Dear colleague,

The first derivation below is wrong: it predicts an unbounded beam shift at crossed polarisers. The mended one follows it.

Conventions. A calcite plate separates the H and V beams by d = 1 µm. With the origin midway, H moves by +g and V by −g, where g = d/2 = 0.500 µm. The waist w = 100 µm is the 1/e² intensity radius, so the intensity has standard deviation σ = w/2 = 50 µm. At the exit face both beams have the real profile φ(q) ∝ exp(−q²/(4σ²)), normalised so that ∫φ² dq = 1, and their relative phase is a multiple of 2π.

Let A = |H⟩⟨H| − |V⟩⟨V|, so A² = 1. The input is |i⟩ = (|H⟩ + |V⟩)/√2. The analyser, at angle ε from extinction, passes |f⟩ = cos(π/4 − ε)|H⟩ − sin(π/4 − ε)|V⟩. Then ⟨f|i⟩ = sin ε and ⟨f|A|i⟩ = cos ε, so the weak value is A_w = ⟨f|A|i⟩/⟨f|i⟩ = cot ε.

WRONG ATTEMPT
(1) To first order in g, the transmitted amplitude is ⟨f|i⟩[φ(q) − g A_w φ′(q)].
(2) At fixed ε ≠ 0 and to first order in g, this is ⟨f|i⟩φ(q − g A_w), so ⟨q⟩ = g cot ε.
(3) Keep g fixed and let ε → 0⁺ in this formula.
(4) Wrong answer: ⟨q⟩ grows without bound as the polarisers are crossed. At ε = 0.0005 rad it is already 1000 µm.

THE SYMPTOM
At ε = 0 the amplitude is [φ(q − g) − φ(q + g)]/2. Its square is even in q and not identically zero, so light passes and its centroid is at q = 0.

THE FAULTY LINE
It is line (3). Line (2) takes g → 0 at fixed ε. Line (3) takes ε → 0 at fixed g, and the supposedly small displacement g cot ε then diverges.

MENDED DERIVATION
Since A has eigenvalues ±1, the amplitude for ⟨f|i⟩ ≠ 0 is, to all orders in g,

ψ(q) = ⟨f|i⟩[(1 + A_w)φ(q − g) + (1 − A_w)φ(q + g)]/2.

The overlap of the two profiles is S = exp(−g²/(2σ²)). Their product is even in q, so it adds nothing to the first moment. Dividing that moment by the norm gives, for any complex A_w,

⟨q⟩ = g Re A_w / [1 + (1 − |A_w|²)(S − 1)/2].

The denominator equals [(1 + S) + |A_w|²(1 − S)]/2, which is at least |A_w|√(1 − S²). As Re A_w ≤ |A_w|,

⟨q⟩ ≤ g/√(1 − S²) = g/√(1 − exp(−g²/σ²)),

with equality at real A_w = √[(1 + S)/(1 − S)]. For g/σ → 0 the maximum tends to σ, and g A_w at the maximum tends to 2σ.

For your analyser, A_w = cot ε gives

⟨q⟩ = g sin 2ε/(1 − S cos 2ε).

This also holds at ε = 0, where it gives zero, as the symmetry demands.

SIZE OF THE ERROR
The largest shift is 50.0 µm, at ε = 5.00 mrad and A_w = 200. At ε = 0.0005 rad the true shift is 9.90 µm. The wrong formula gives 1000 µm there, too large by 990 µm, or a factor of 101. As ε → 0⁺ the error grows without bound, because g cot ε diverges while the true shift stays bounded.

How close to extinction can you trust g cot ε? The plot shows it with the true shift against ε, on logarithmic axes, for d = 1 µm and w = 100 µm. The two curves merge well above the marked angle of 5.00 mrad, but below it the wrong formula keeps rising while the true shift falls towards zero.

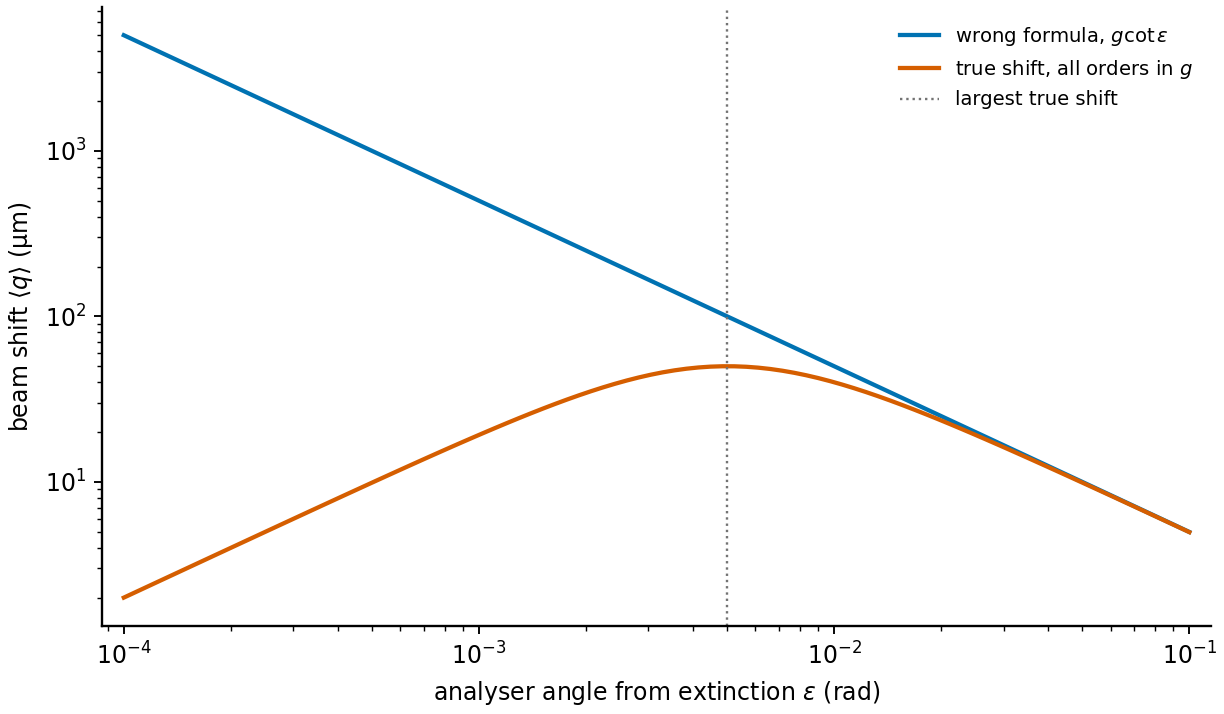

